Do neighbouring drops err independently?

Volume balance first. The template has recess depth H, recessed area fraction φ and residual layer h_r. I take the resist as incompressible, with no loss of volume, and every recess as full. The mean film thickness is then t = h_r + φH, and a square drop lattice with mean drop volume v has pitch p = √(v/t).

Now the noise. A patch fed by n drops has area np², and I assume it keeps all the liquid of those drops and takes none from outside. Let ε = σ_v/v be the relative rms error of one drop. The variance of the summed volume is the sum of all drop variances plus all covariances. Independence enters here: it sets the covariances to zero and leaves nε²v². Dividing the rms volume error by np² gives

δ₀ = tε/√n.

Since the recesses are full, this thickness error sits in the residual layer.

Dropping independence

Suppose each lattice column is printed by one nozzle, and each nozzle has its own fixed offset. For drop j from nozzle i I write

V_ij = v(1 + a_i + b_ij),

with all a_i and b_ij independent and of zero mean. I hold the total variance ε² = σ_a² + σ_b² fixed and call the shared part ρ = σ_a²/ε². Two drops from the same nozzle then have correlation ρ; drops from different nozzles have none.

Take c columns of m drops, so n = cm. An offset a_i is counted m times, hence

var(ΣV) = v²(cm²σ_a² + cmσ_b²) = nv²ε²[1 + (m − 1)ρ],

δ = (tε/√n) √(1 + (m − 1)ρ).

To first order in ρ, the rms error grows by the fraction (m − 1)ρ/2. The number that matters is m, the drops per nozzle inside the patch. A patch one drop deep (m = 1) has no correction.

Size for the disk template

The drops are 1 pL (1000 µm³) and H = 100 nm. My assumed model values are φ = 0.5, h_r = 15 nm, ε = 2% and ρ = 0.05. They give t = 65 nm and p = 124 µm. I look at a square patch of 10 by 10 drops, 1.24 mm on a side.

– Independent drops: δ₀ = 0.130 nm.
– With nozzle offsets: δ = 0.157 nm.
– Increase: 20.4%, against 22.5% from the first-order term.

The offsets behind this have an rms of 0.447% of the drop volume.

What happens on larger patches

For a square patch m = √n, and

δ² = t²ε²[(1 − ρ)/n + ρ/√n].

The two terms are equal at √n = (1 − ρ)/ρ, here 19 drops per side. My patch is below that size. Far above it, δ approaches tε√ρ n^(−1/4): the error still averages down, but as the fourth root of the drop count, because adding rows repeats the same offsets and only new columns bring fresh ones.

The error with nozzle offsets pulls away from the independent-drop line as the patch grows. Both are drawn against the drops per side √n of a square patch, with t = 65 nm, ε = 2% and ρ = 0.05 held fixed. Beyond the vertical line, where the two terms of δ² are equal, δ closes in on the large-patch limit tε√ρ n^(−1/4).

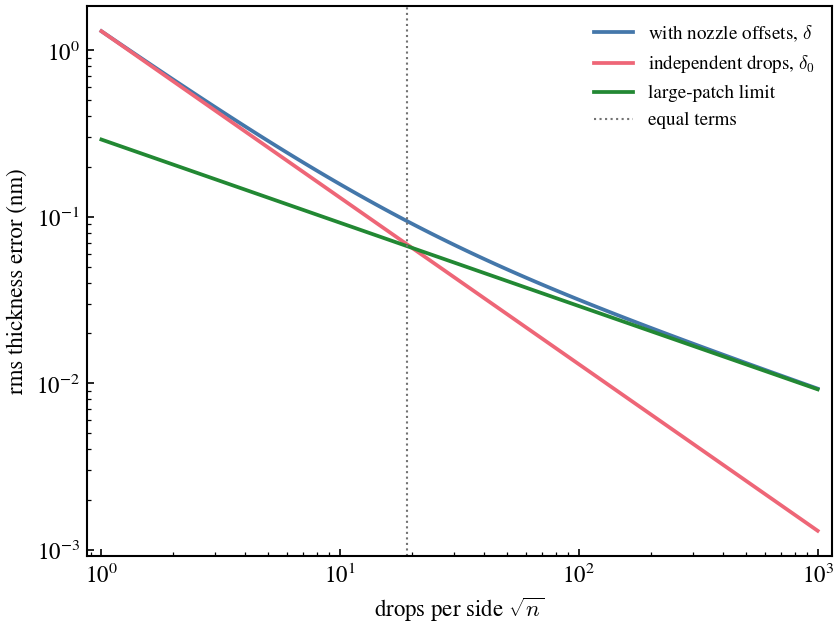

